# Vacuum fluctuations and radiation reaction in spontaneous decay

## Problem

An atom at rest at the origin has a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by $\hbar\omega_0$. It models a closed cycling transition of the Rb D2 kind, with the circular dipole matrix element $\langle e|\hat{\mathbf d}|g\rangle=d\,\mathbf u$, where $\mathbf u=(\hat{\mathbf x}-i\hat{\mathbf y})/\sqrt2$. The assumed parameters are the wavelength $\lambda_0$ = 780 nm and the dipole moment $d$ = 3 $ea_0$, with $e$ the elementary charge and $a_0$ the Bohr radius. All numerical results are those of this model. At $t=0$ the field is in its vacuum state.

1. Split the rate of change of the atomic energy into a vacuum-fluctuation share (vf), due to the free field, and a radiation-reaction share (rr), due to the atom's own field. Do so for symmetric, normal and antinormal operator ordering.
2. Evaluate the decay rate and both shares for the excited state and the ground state.
3. For an atom excited at $t=0$, find when the symmetric vacuum share changes sign, and find the energy transferred by each share up to $t_1$ = 50 ns.

Use SI units, the Heisenberg picture and the operators

$$S_+=|e\rangle\langle g|,\qquad S_-=S_+^\dagger,\qquad S_z=\tfrac12\left(|e\rangle\langle e|-|g\rangle\langle g|\right).$$

The atomic energy is $\hbar\omega_0S_z$, so a negative rate means a loss by the atom.

## Result

The premises are electric-dipole coupling, the rotating-wave approximation and the Markov approximation. The coupling is cut off smoothly far above $\omega_0$. The decay rate $\Gamma$ and the magnitude of the frequency shift $\Delta$ are taken to be small compared with $\omega_0$, and time is resolved on scales long compared with $1/\omega_0$.

With **symmetric ordering**,

$$\left(\frac{d\langle S_z\rangle}{dt}\right)_{\rm vf}=-\Gamma\langle S_z\rangle,\qquad \left(\frac{d\langle S_z\rangle}{dt}\right)_{\rm rr}=-\frac{\Gamma}{2},\qquad \Gamma=\frac{d^2\omega_0^3}{3\pi\varepsilon_0\hbar c^3}. \tag{1}$$

In the excited state, $\langle S_z\rangle=\tfrac12$, each share supplies half of the decay rate. In the ground state, $\langle S_z\rangle=-\tfrac12$, the shares cancel. With **normal ordering** the vacuum share is zero and radiation reaction carries the whole rate. The sum is independent of the ordering:

$$\frac{d\langle S_z\rangle}{dt}=-\Gamma\left(\langle S_z\rangle+\tfrac12\right). \tag{2}$$

For the model, $1/\Gamma$ = 26.0 ns, and in the excited state each symmetric share removes a power of 4.89 pW.

## Solution

### Equations of motion

Label the modes in a quantisation volume $V$ by $k$, with frequencies $\omega_k$ and real polarisation vectors $\boldsymbol\epsilon_k$. The field at the atom is

$$\mathbf E=i\sum_k\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0V}}\;\boldsymbol\epsilon_k\,(a_k-a_k^\dagger).$$

Keeping the rotating terms of $-\hat{\mathbf d}\cdot\mathbf E$ gives

$$H=\hbar\omega_0S_z+\sum_k\hbar\omega_ka_k^\dagger a_k-i\hbar\,(S_+B-B^\dagger S_-),$$

$$B=\sum_kg_ka_k,\qquad g_k=d\sqrt{\frac{\omega_k}{2\varepsilon_0\hbar V}}\;\mathbf u\cdot\boldsymbol\epsilon_k .$$

Both $g_k$ and $B$ have the unit s⁻¹. With $[S_z,S_\pm]=\pm S_\pm$ and $[a_k,a_k^\dagger]=1$, the Heisenberg equations are

$$\dot S_z=-(S_+B+B^\dagger S_-),\qquad \dot a_k=-i\omega_ka_k+g_k^*S_- . \tag{3}$$

### Free field and source field

Integrating the second equation splits the field as $B=B_0+B_s$, with

$$B_0(t)=\sum_kg_ka_k(0)e^{-i\omega_kt},\qquad B_s(t)=\int_0^\infty d\omega\,J(\omega)\int_0^td\tau\,e^{-i\omega\tau}S_-(t-\tau),$$

where $J(\omega)=\sum_k|g_k|^2\delta(\omega-\omega_k)$. For a wave vector at the polar angle $\theta$, the sum of $|\mathbf u\cdot\boldsymbol\epsilon_k|^2$ over the two polarisations is $1-\tfrac12\sin^2\theta$. Its integral over all directions is $8\pi/3$. Below the cutoff, therefore,

$$J(\omega)=\frac{V\omega^2}{(2\pi c)^3}\cdot\frac{d^2\omega}{2\varepsilon_0\hbar V}\cdot\frac{8\pi}{3}=\frac{d^2\omega^3}{6\pi^2\varepsilon_0\hbar c^3}.$$

The Markov approximation replaces $S_-(t-\tau)$ by $S_-(t)e^{i\omega_0\tau}$ and extends the $\tau$ integral to infinity. That integral becomes $\pi\delta(\omega-\omega_0)+i\,\mathcal P/(\omega_0-\omega)$, where $\mathcal P$ denotes the principal value. Hence

$$B_s=\left(\frac\Gamma2+i\Delta\right)S_-,\qquad \Gamma=2\pi J(\omega_0),\qquad \Delta=\mathcal P\!\int_0^\infty\frac{J(\omega)\,d\omega}{\omega_0-\omega}. \tag{4}$$

This gives the value of $\Gamma$ in (1).

### The freedom of ordering

The total field $B$ commutes with the atomic operators at equal times, because it does so at $t=0$ and the evolution is unitary. For any real weight $w$, the first of equations (3) can thus be written as $\dot S_z=D_w[B]$, with

$$D_w[B]=-w\,(S_+B+B^\dagger S_-)-(1-w)\,(BS_++S_-B^\dagger). \tag{5}$$

Normal ordering is $w=1$, symmetric ordering is $w=\tfrac12$, and antinormal ordering is $w=0$. The shares are defined as $\langle D_w[B_0]\rangle$ and $\langle D_w[B_s]\rangle$.

The two parts of the field do not separately commute with $S_+$. From $[B,S_+]=0$, equation (4) and $[S_+,S_-]=2S_z$,

$$[B_0,S_+]=-[B_s,S_+]=(\Gamma+2i\Delta)\,S_z. \tag{6}$$

### The two shares (part 1)

Insert (4) into (5). The terms in $\Delta$ cancel against their Hermitian conjugates. With $S_+S_-=\tfrac12+S_z$ and $S_-S_+=\tfrac12-S_z$,

$$\left(\frac{d\langle S_z\rangle}{dt}\right)_{\rm rr}=-\Gamma\left\langle wS_+S_-+(1-w)S_-S_+\right\rangle=-\Gamma\left[\tfrac12+(2w-1)\langle S_z\rangle\right]. \tag{7}$$

The free field $B_0$ annihilates the initial vacuum, so $\langle S_+B_0\rangle=\langle B_0^\dagger S_-\rangle=0$. Equation (6) then gives $\langle B_0S_+\rangle=(\Gamma+2i\Delta)\langle S_z\rangle$, and $\langle S_-B_0^\dagger\rangle$ is its complex conjugate. Therefore

$$\left(\frac{d\langle S_z\rangle}{dt}\right)_{\rm vf}=-2(1-w)\,\Gamma\langle S_z\rangle. \tag{8}$$

The weight $w$ drops out of the sum of (7) and (8), which proves (2). Setting $w=\tfrac12$ proves (1). For $w=1$ the share (8) vanishes and (7) equals the full rate. For $w=0$ the vacuum share is $-2\Gamma\langle S_z\rangle$ and the reaction share is $-\Gamma(\tfrac12-\langle S_z\rangle)$. Since (2) contains no $w$, a measurement of the populations cannot distinguish between these divisions.

### What distinguishes the symmetric ordering

Write $S_\pm=S_x\pm iS_y$ and $B=X+iY$, with Hermitian $S_x$, $S_y$, $X$ and $Y$. With braces for anticommutators, (5) becomes

$$D_w[B]=-\{S_x,X\}+\{S_y,Y\}-i(2w-1)\left([S_x,Y]+[S_y,X]\right).$$

For $w=\tfrac12$ each share consists of symmetrised products of a Hermitian atomic operator and a Hermitian field quadrature. Any other weight adds the commutator term. That term vanishes for the total field, but it contributes $-(2w-1)\Gamma S_z$ for the source field and the opposite amount for the free field. It thus moves part of the rate from one share to the other.

### Rates and powers (part 2)

The assumed parameters give

- $\omega_0=2\pi c/\lambda_0$ = 2.41 × 10¹⁵ s⁻¹ and $\hbar\omega_0$ = 1.59 eV,
- $d$ = 2.54 × 10⁻²⁹ C m,
- $d^2\omega_0^3$ = 9.11 × 10⁻¹² C² m² s⁻³,
- $3\pi\varepsilon_0\hbar c^3$ = 2.37 × 10⁻¹⁹ C² m² s⁻².

The quotient of the last two is $\Gamma$ = 3.84 × 10⁷ s⁻¹. The ratio $\Gamma/\omega_0$ = 1.6 × 10⁻⁸ satisfies the premise $\Gamma\ll\omega_0$.

Multiplying (7) and (8) by $\hbar\omega_0$ turns them into powers, on the scale $\hbar\omega_0\Gamma$ = 9.79 pW.

| Ordering | Excited, vf (pW) | Excited, rr (pW) | Ground, vf (pW) | Ground, rr (pW) |
|---|---|---|---|---|
| Symmetric | −4.89 | −4.89 | 4.89 | −4.89 |
| Normal | 0 | −9.79 | 0 | 0 |
| Antinormal | −9.79 | 0 | 9.79 | −9.79 |

In each row the excited atom loses 9.79 pW in total, and the energy of the ground state stays constant.

### Shares during the decay (part 3)

For an atom excited at $t=0$, equation (2) gives $\langle S_z\rangle=e^{-\Gamma t}-\tfrac12$. The symmetric vacuum share in (1) changes sign when the populations are equal, at

$t_0=(\ln2)/\Gamma$ = 18.0 ns.

Before $t_0$ it removes energy from the atom, and afterwards it supplies energy. Radiation reaction removes energy at a constant rate. Integrating (1) from $0$ to $t$ gives the energy changes

$$W_{\rm vf}=\hbar\omega_0\left(\frac{\Gamma t}{2}-1+e^{-\Gamma t}\right),\qquad W_{\rm rr}=-\hbar\omega_0\,\frac{\Gamma t}{2}.$$

At $t_1$ = 50 ns one has $\Gamma t_1$ = 1.92 and an excited-state population $e^{-\Gamma t_1}$ = 0.146. The energy changes are $W_{\rm vf}$ = 0.170 eV and $W_{\rm rr}$ = -1.527 eV, with the sum -1.357 eV. By this time the vacuum share has returned more energy than it removed.

The equal halves of (1) therefore describe the instantaneous rate in the excited state, and they do not carry over to the accumulated energy. For $\Gamma t\gg1$, $W_{\rm vf}$ and $W_{\rm rr}$ grow linearly with opposite signs, while their sum $-\hbar\omega_0(1-e^{-\Gamma t})$ tends to $-\hbar\omega_0$, the loss of one quantum.

The figure compares the symmetric shares $W_{\rm vf}$ and $W_{\rm rr}$ with their sum, for an atom excited at $t=0$ with $1/\Gamma$ = 26.0 ns. The two shares start with the same slope, but $W_{\rm vf}$ reaches its minimum of −0.244 eV at $t_0$ = 18.0 ns and then rises through zero, while $W_{\rm rr}$ keeps falling along a straight line. Only the sum levels off, at $-\hbar\omega_0$ = −1.59 eV.

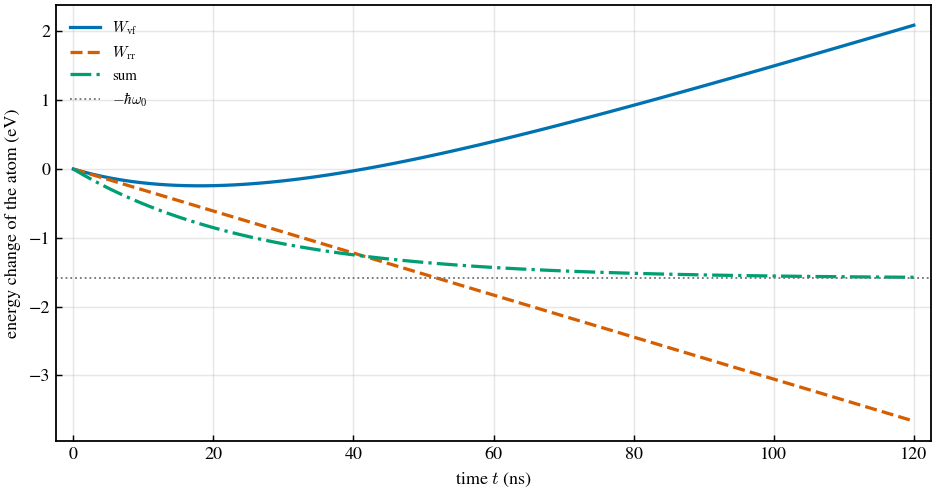

